# Appendix: Recombination length of atoms in a side-arm tube

**Conventions.** A straight tube of circular cross-section, inner radius $R$, opens at $z=0$ into a chamber that holds the atom density at $n_0$ over the whole mouth. The coordinate $z$ points into the tube and $r$ is the distance from its axis. The following premises hold throughout.

- The gas in the tube is at rest, isothermal and in a steady state. The atoms are a dilute species in it and move by diffusion with a constant coefficient $D$.
- Atoms are neither made nor lost in the gas volume.
- Of the atoms that strike the wall, a fraction $\gamma$ recombines and does not return as atoms. The rest returns as atoms. The fraction $\gamma$ does not depend on density or position.
- The mean thermal speed is $\bar v=\sqrt{8k_BT/(\pi m)}$, with $m$ the mass of the atom.

## Problem 1. The flux to a weakly recombining wall

Near the wall, let the atoms have the velocity distribution $f=F_0(c)+F_1(c)\cos\theta$, where $c$ is the speed, $\theta$ the angle to the direction pointing into the wall, and $F_0$ the Maxwell distribution of density $n$.

(a) Express the flux of atoms striking the wall through $n$ and the net flux $\Gamma$ into the wall.
(b) Find $\Gamma$ as a function of $n$ and $\gamma$.
(c) Let collisions relax the anisotropic part at the rate $c/\lambda$, with a mean free path $\lambda$ independent of speed. Relate $D$ to $\lambda$.

**Solution.** (a) The density and the mean speed fix two moments of $F_0$:

$$n=4\pi\int_0^\infty c^2F_0\,dc,\qquad n\bar v=4\pi\int_0^\infty c^3F_0\,dc .$$

In the net flux, integrated over all directions, the $F_0$ part cancels:

$$\Gamma=2\pi\int_0^\infty c^3dc\int_{-1}^{1}u\,(F_0+F_1u)\,du=\frac{4\pi}{3}\int_0^\infty c^3F_1\,dc,\qquad u=\cos\theta .$$

The striking atoms have $u>0$. Their flux is

$$\Gamma_+=2\pi\int_0^\infty c^3\left(\frac{F_0}{2}+\frac{F_1}{3}\right)dc=\frac{n\bar v}{4}+\frac{\Gamma}{2}.$$

(b) The net flux is the part of the striking flux that recombines, $\Gamma=\gamma\,\Gamma_+$. Solving for $\Gamma$ gives

$$\Gamma=h\,n,\qquad h=\frac{\gamma\bar v}{4(1-\gamma/2)} .\tag{1}$$

For $\gamma\ll1$ this becomes $h=\gamma\bar v/4$.

(c) For a density gradient along a direction $s$, with $\theta$ now measured from $s$, the steady balance between streaming and relaxation reads $c\cos\theta\,\partial F_0/\partial s=-(c/\lambda)F_1\cos\theta$. Hence $F_1=-\lambda\,\partial F_0/\partial s$. Insertion in the net flux gives

$$\Gamma=-\frac{\lambda\bar v}{3}\frac{dn}{ds},\qquad D=\frac{\lambda\bar v}{3}.\tag{2}$$

The diffusion description of the tube presupposes $\lambda\ll R$, and (2) turns this premise into a condition on $D$.

## Problem 2. The atom balance of a slice

Let $\bar n(z)$ be the density averaged over the cross-section and $n_w(z)$ the density at the wall.

(a) Derive the equation that links $\bar n$ and $n_w$.
(b) Find the decay length that follows if the density is uniform across each section and $\gamma\ll1$.

**Solution.** (a) In the steady state without volume sources, the diffusion equation is

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right)+\frac{\partial^2n}{\partial z^2}=0,\tag{3}$$

and (1) supplies the wall condition

$$-D\left.\frac{\partial n}{\partial r}\right|_{r=R}=h\,n_w .\tag{4}$$

Multiply (3) by $2r/R^2$ and integrate from $0$ to $R$. The radial term gives $(2/R)\,\partial n/\partial r$ at $r=R$, which (4) replaces by $-2hn_w/(RD)$. Therefore

$$D\,\frac{d^2\bar n}{dz^2}=\frac{2h}{R}\,n_w .\tag{5}$$

The factor $2/R$ is the ratio of wall area $2\pi R\,dz$ to volume $\pi R^2dz$ of the slice.

(b) With $n_w=\bar n$ and $h=\gamma\bar v/4$, equation (5) becomes

$$\frac{d^2\bar n}{dz^2}=\frac{\bar n}{L^2},\qquad L=\sqrt{\frac{2DR}{\gamma\bar v}} .\tag{6}$$

The solution that decays into the tube is $e^{-z/L}$. What remains to be shown is when the density is uniform across the section, and when the growing solution $e^{+z/L}$ drops out. Problems 3 and 4 settle these two points.

## Problem 3. The radial profile and the meaning of weak wall loss

Take a tube without end and define the dimensionless wall loss $B=hR/D$.

(a) Find the solutions of (3) and (4) that decay with $z$.
(b) Show that one of them has a decay length that grows without bound as $B\to0$, while the decay lengths of all others stay below a fixed fraction of $R$.
(c) Expand the longest decay length for small $B$.
(d) Find the amplitudes of the solutions when the density at the mouth is $n_0$ at every $r$.

**Solution.** (a) Separation of variables, with regularity on the axis, gives

$$n\propto J_0\!\left(\frac{xr}{R}\right)e^{-xz/R},\tag{7}$$

where $J_0$ and $J_1$ are Bessel functions and $x>0$. Since $J_0'=-J_1$, condition (4) requires

$$g(x)\equiv\frac{x\,J_1(x)}{J_0(x)}=B .\tag{8}$$

(b) From $(xJ_1)'=xJ_0$ follows

$$g'(x)=x\,\frac{J_0^2(x)+J_1^2(x)}{J_0^2(x)}>0 .$$

Thus $g$ rises from $0$ to $+\infty$ between $x=0$ and the first zero of $J_0$, at 2.40. This interval holds one root $x_1$, and $x_1\to0$ as $B\to0$. Between successive zeros of $J_0$, $g$ rises from $-\infty$ to $+\infty$ and passes zero where $J_1$ does. As $B>0$, the second root $x_2$ lies above the first positive zero of $J_1$, $j_{1,1}=$ 3.83, and the later roots lie higher still. The decay lengths are $R/x_k$, so all but the first are shorter than $R/j_{1,1}$, which is 0.261 $R$.

(c) The power series of the Bessel functions give

$$g(x)=\frac{x^2}{2}+\frac{x^4}{16}+\dots$$

Setting this equal to $B$ and solving order by order yields

$$x_1^2=2B\left(1-\frac B4+\dots\right),\qquad L_1\equiv\frac{R}{x_1}=\frac{R}{\sqrt{2B}}\left(1+\frac B8+\dots\right).\tag{9}$$

For $\gamma\ll1$ the wall loss is $B=\beta$ with

$$\beta=\frac{\gamma\bar vR}{4D},$$

and for $\beta\ll1$ the length becomes

$$L_1\to\frac{R}{\sqrt{2\beta}}=\sqrt{\frac{2DR}{\gamma\bar v}}=L .$$

This confirms (6) and identifies its two conditions. The condition $\gamma\ll1$ simplifies the wall flux. The condition $\beta\ll1$ flattens the profile, because $J_0(x_1r/R)=1-x_1^2r^2/(4R^2)+\dots$ differs from 1 by at most $B/2$ to first order.

The expansion of the longest decay length for small $B$ is illustrated by plotting $R/x_1$ from (8) and the leading term $R/\sqrt{2B}$ of (9) against $B$, together with the second decay length $R/x_2$, all in units of $R$. Towards small $B$ the longest decay length merges with the leading term and keeps growing, while the second levels off. Towards large $B$ the longest decay length levels off too, and the leading term falls far below it.

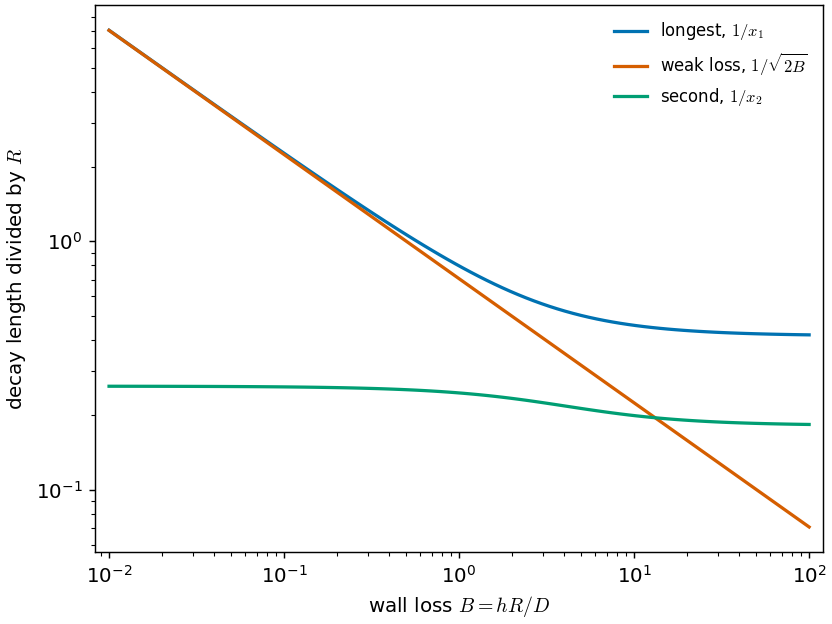

(d) By Sturm–Liouville theory the functions $J_0(x_kr/R)$ that obey (8) are complete and orthogonal with weight $r$. With $t=r/R$, the integrals needed are

$$\int_0^1tJ_0(x_kt)\,dt=\frac{J_1(x_k)}{x_k},\qquad \int_0^1tJ_0^2(x_kt)\,dt=\frac{J_0^2(x_k)+J_1^2(x_k)}{2}.$$

Their ratio, with $J_1(x_k)=BJ_0(x_k)/x_k$ from (8), gives the amplitudes in units of $n_0$:

$$a_k=\frac{2B}{(x_k^2+B^2)\,J_0(x_k)} .\tag{10}$$

For $k=1$, (9) leads to $a_1=1+B/4+\dots$. For each $k\ge2$, $x_k$ tends to a positive zero of $J_1$, where $J_0\neq0$, so $a_k$ vanishes in proportion to $B$. In the weak-loss limit the density in the endless tube is therefore $n_0e^{-z/L}$.

## Problem 4. How long is a long tube?

The tube is now closed at $z=\ell$ by a flat plate of the same wall material.

(a) Find the axial factor that replaces $e^{-xz/R}$ in (7).
(b) State when the lowest mode is a pure exponential.
(c) Bound the axial factors of the higher modes.

**Solution.** (a) Write $\kappa=x/R$. Both $e^{-\kappa z}$ and $e^{+\kappa z}$ solve (3) with the same radial function, so the roots of (8) are unchanged. The plate demands $-D\,\partial n/\partial z=hn$ at $z=\ell$ for every $r$. A combination $Z(z)$ with $Z(0)=1$ meets this demand:

$$Z(z)=\frac{e^{-\kappa z}+\rho\,e^{-\kappa(2\ell-z)}}{1+\rho\,e^{-2\kappa\ell}},\qquad \rho=\frac{1-\sigma}{1+\sigma},\qquad \sigma=\frac{h}{D\kappa}=\frac Bx .\tag{11}$$

To verify it, insert $z=\ell$. The numerator is $(1+\rho)e^{-\kappa\ell}$, its negative derivative is $\kappa(1-\rho)e^{-\kappa\ell}$, and $(1-\rho)/(1+\rho)=\sigma$.

(b) The second term in the numerator, divided by the first, is

$$\rho\,e^{-2\kappa(\ell-z)} .\tag{12}$$

For the lowest mode with weak loss, $\kappa=1/L$ and $\sigma=\sqrt{B/2}=R/(2L)$. As $|\rho|<1$, the ratio (12) is small when $e^{-2(\ell-z)/L}\ll1$. The tube is long in this sense when the point of interest lies several lengths $L$ in front of the closed end. The denominator of (11) then also tends to 1, and $Z\to e^{-z/L}$.

(c) $Z$ grows with $\rho$, because its derivative with respect to $\rho$ has the sign of $e^{-\kappa(2\ell-z)}-e^{-\kappa(2\ell+z)}\ge0$. The value at $\rho=1$ is thus an upper bound:

$$0\le Z(z)\le\frac{\cosh\kappa(\ell-z)}{\cosh\kappa\ell}\le 2e^{-\kappa z}.$$

For the higher modes $\kappa>j_{1,1}/R$, so their axial factors stay below $2e^{-j_{1,1}z/R}$.

## Problem 5. Oxygen atoms in a silica side arm

A silica side arm of radius 1 cm is closed at $\ell=$ 40 cm. Oxygen atoms of mass 16 amu enter it from a plasma chamber, and the gas in the arm is at 300 K. The model assumes a recombination probability $\gamma=$ 2 × 10⁻⁴ and a diffusion coefficient $D=$ 200 cm²/s at the pressure of the arm.

(a) Check the premises and find the recombination length.
(b) Compare the exponential with the lowest mode of the closed tube.
(c) A second arm has the same $R$, $\ell$, $D$ and temperature but an unknown $\gamma$. The atom density at $z=$ 15 cm is 0.30 times that at $z=$ 5 cm. Find its $\gamma$.

**Solution.** (a) The mean speed is $\bar v=$ 630 m/s. From (2), the mean free path is $\lambda=3D/\bar v=$ 0.0952 mm, less than one fiftieth of $R$, as diffusion requires. The wall-loss parameter is

$$\beta=\frac{\gamma\bar vR}{4D},$$

with the value 0.0158. Both $\gamma$ and $\beta$ are below one twentieth, so the weak-loss formula applies:

$$L=\sqrt{\frac{2DR}{\gamma\bar v}},$$

which gives $L=$ 5.63 cm for this model arm.

(b) The full wall factor (1) gives $B=$ 0.0158. The lowest root of (8) is $x_1=$ 0.177, and the corresponding decay length is $L_1=R/x_1=$ 5.645 cm. It exceeds $L$ by 0.19 %. The table sets $e^{-z/L}$ beside the axial factor (11) of the lowest mode.

| $z$ (cm) | $e^{-z/L}$ | $Z(z)$ from (11) |
|---|---|---|
| 5 | 0.4117 | 0.4124 |
| 10 | 0.1695 | 0.1701 |
| 20 | 0.02873 | 0.02895 |

In each row the two values agree within one percent. At the first position, the bound of Problem 4 puts the axial factors of the higher modes below 9.6 × 10⁻⁹.

(c) For an exponential profile, two densities at $z_a<z_b$ determine the length, and (6) then determines the probability:

$$L=\frac{z_b-z_a}{\ln\,[n(z_a)/n(z_b)]},\qquad \gamma=\frac{2DR}{\bar vL^2}.$$

The reading gives $L=$ 8.31 cm and $\gamma=$ 9.20 × 10⁻⁵. Since $\beta=R^2/(2L^2)$, the reading also supplies the wall-loss parameter, 0.00725, without knowledge of $D$ or $\bar v$. It again lies below one twentieth.

As a check on the closed end, put this $\gamma$ into (1), (8) and (11). The lowest mode then gives the density ratio 0.3009, which agrees with the reading of 0.30 within one percent. The value of $\gamma$ belongs to the model with the assumed $D$, and at a fixed reading it scales in proportion to $D$.